# Which hydroxyls survive activation at 800 K?

## Problem

A model of a hydroxylated γ-Al₂O₃ surface is activated at $T$ = 800 K. Hydroxyls leave in fixed pairs,

$$2\,\mathrm{OH} \rightarrow \mathrm{H_2O(g)} + \mathrm{O(surface)},$$

and each pair reacts in first order with its own barrier $E$. The density $g(E)$ counts OH groups, not pairs, per area and per energy.

**Given:** annealing times $t_1$ = 3600 s and $t_2$ = 36000 s.

**Assumed parameters of the model:**

- attempt frequency, the same for all pairs: $\nu$ = 10¹³ s⁻¹
- initial OH density: $n_0$ = 10 nm⁻²
- band of barriers from $E_1$ = 1.0 eV to $E_2$ = 3.4 eV, with width $w=E_2-E_1$ and

$$g(E)=\frac{6n_0}{w^3}(E-E_1)(E_2-E),\qquad g=0 \text{ outside the band.}$$

**Premises:** the temperature is constant from $t=0$, water does not readsorb, and barriers neither change nor exchange between pairs.

**Find:**

1. the demarcation energy $E^*$ after $t_1$ and $t_2$;
2. the OH density left at each time;
3. the slope of the OH density against $\ln t$ at $t_1$, and the water released between $t_1$ and $t_2$;
4. the temperature at which $t_1$ gives the same $E^*$ as $t_2$ at 800 K.

## Solution

### Survival at one barrier

First-order loss has the rate constant $k(E)=\nu e^{-E/k_BT}$. The surviving fraction is

$$S(E,t)=\exp\!\left(-\nu t\,e^{-E/k_BT}\right).$$

Set $E_0=k_BT\ln(\nu t)$ and $x=(E-E_0)/k_BT$. Then

$$S=\exp(-e^{-x}).$$

$S$ rises from 0 to 1 with increasing barrier. Time shifts this curve along the energy axis without changing its shape.

### Where to put the step

The OH density left is $N(t)=\int g(E)\,S(E,t)\,dE$. Define the number of OH groups with barriers above $E$:

$$G(E)=\int_E^\infty g(E')\,dE',\qquad G'=-g.$$

Integrate by parts. The boundary terms vanish, because $S\to0$ at the lower end and $G\to0$ at the upper end:

$$N(t)=\int_{-\infty}^{\infty}G(E_0+k_BTx)\,p(x)\,dx,\qquad p(x)=\frac{dS}{dx}=e^{-x}\exp(-e^{-x}).$$

The weight $p$ is normalised. With $u=e^{-x}$, its mean and variance are

$$\langle x\rangle=-\int_0^\infty \ln u\;e^{-u}\,du=\gamma_E,\qquad \langle x^2\rangle-\gamma_E^2=\frac{\pi^2}{6},$$

where $\gamma_E$ = 0.5772 is Euler's constant. Expand $G$ about the mean, at the energy

$$\boxed{E^*=k_BT\left[\ln(\nu t)+\gamma_E\right]}$$

The linear term vanishes, which leaves

$$N(t)= G(E^*)-\frac{\pi^2}{12}(k_BT)^2g'(E^*)+\dots$$

For $g$ that varies slowly over a few $k_BT$, the first term suffices: count the OH groups with $E>E^*$.

The step is a rule for counting. At $E^*$ itself the surviving fraction is $\exp(-e^{-\gamma_E})$ = 0.570. Survival rises from 1/10 to 9/10 over an energy range

$$\Delta E=k_BT\,\ln\frac{\ln 10}{\ln(10/9)},$$

which is 0.213 eV here.

### Slope in logarithmic time

Time enters through $E_0$ alone, and $dE_0/d\ln t=k_BT$. Hence

$$\frac{dN}{d\ln t}=-k_BT\int_{-\infty}^{\infty} g(E_0+k_BTx)\,p(x)\,dx
=-k_BT\left[g(E^*)+\frac{\pi^2}{12}(k_BT)^2g''(E^*)+\dots\right].$$

To leading order the slope is $-k_BT\,g(E^*)$ **per unit of $\ln t$**. The fractional coverage $N/n_0$ has this slope divided by $n_0$. Where $g$ is constant across the transition, $N$ falls linearly in $\ln t$.

### 1. Demarcation energies

$k_BT$ = 0.06894 eV.

After $t_1$, $\ln(\nu t_1)$ = 38.12, so

$E^*_1$ = (0.06894 eV) × (38.12 + 0.5772) = **2.668 eV**.

After $t_2$, $\ln(\nu t_2)$ = 40.42, so

$E^*_2$ = (0.06894 eV) × (40.42 + 0.5772) = **2.827 eV**.

Both lie inside the band. At its upper edge the fraction lost by $t_2$ is 1.4 × 10⁻⁴, so the transition is complete before the edge.

Annealing empties the band from the low-barrier side, and the longer anneal moves the smooth edge of what remains to higher barriers. The curves show the initial density $g(E)$ and the surviving density $g(E)\,S(E,t)$ after $t_1$ and $t_2$, with $T$ = 800 K, $\nu$ = 10¹³ s⁻¹ and $n_0$ = 10 nm⁻² held fixed. The vertical lines mark $E^*_1$ and $E^*_2$, each within the gradual rise of its surviving density.

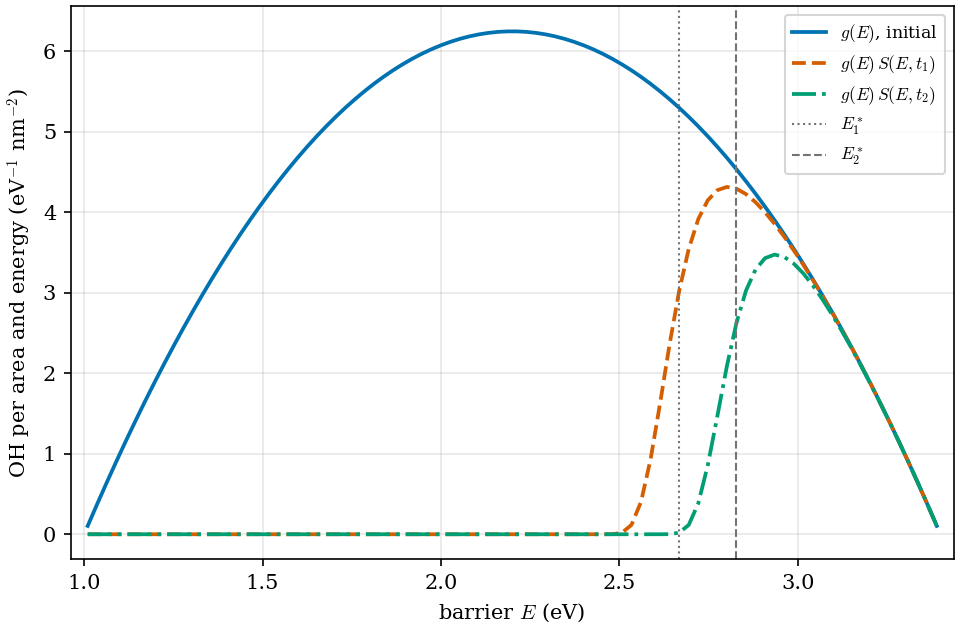

### 2. Hydroxyls left

Let $y=(E_2-E)/w$. Integrating the given density from $E$ to $E_2$ gives

$$G(E)=6n_0\int_0^y y'(1-y')\,dy'=n_0(3y^2-2y^3).$$

At $E^*_1$, $y_1$ = (3.4 eV − 2.668 eV)/(2.40 eV) = 0.305. At $E^*_2$, $y_2$ = 0.239.

To check the step, integrate the survival law over the whole band:

$$N(t)=6n_0\int_0^1 y(1-y)\exp\!\left[-\nu t\,e^{-(E_2-wy)/k_BT}\right]dy.$$

| Time (s) | $E^*$ (eV) | $G(E^*)$ (nm⁻²) | Full integral (nm⁻²) |
|---|---|---|---|
| 3600 | 2.668 | 2.22 | 2.24 |
| 36000 | 2.827 | 1.44 | 1.46 |

The step count is low at both times. The sign follows from the curvature term: $g'(E^*)<0$ on the upper half of the band, so $-g'(E^*)$ adds to $N$. At $t_1$ this term is 0.0159 nm⁻², which brings the estimate to 2.240 nm⁻², against 2.241 nm⁻² from the integral.

### 3. Slope and released water

The density of barriers at the demarcation energy is

$$g(E^*_1)=\frac{6n_0}{w}\,y_1(1-y_1),$$

which equals 5.30 eV⁻¹ nm⁻². The leading slope is

$dN/d\ln t$ = −(0.06894 eV) × (5.30 eV⁻¹ nm⁻²) = **−0.365 nm⁻²** per unit of $\ln t$.

Differentiating the full integral numerically gives −0.363 nm⁻².

Extending the tangent from $t_1$ to $t_2$ predicts an OH loss

$k_BT\,g(E^*_1)\ln(t_2/t_1)$ = 0.841 nm⁻².

The full integrals give $N(t_1)-N(t_2)$ = 0.779 nm⁻². The tangent overestimates the loss because $g$ decreases from $E^*_1$ to $E^*_2$.

Two OH groups yield one water molecule. The water released between the two times is therefore

$[N(t_1)-N(t_2)]/2$ = **0.389 molecules nm⁻²**.

### 4. Temperature in place of time

Equate the two demarcation energies, with $\nu$ and $g$ unchanged:

$$k_BT'\left[\ln(\nu t_1)+\gamma_E\right]=k_BT\left[\ln(\nu t_2)+\gamma_E\right],$$

$$T'=T\,\frac{\ln(\nu t_2)+\gamma_E}{\ln(\nu t_1)+\gamma_E}.$$

This gives $T'$ = **848 K**, an increase of 47.6 K.

The full integral for $t_1$ at $T'$ leaves 1.465 nm⁻², against 1.462 nm⁻² for $t_2$ at 800 K. Equal $E^*$ makes the leading terms equal. The curvature terms differ, since they scale as $(k_BT)^2$.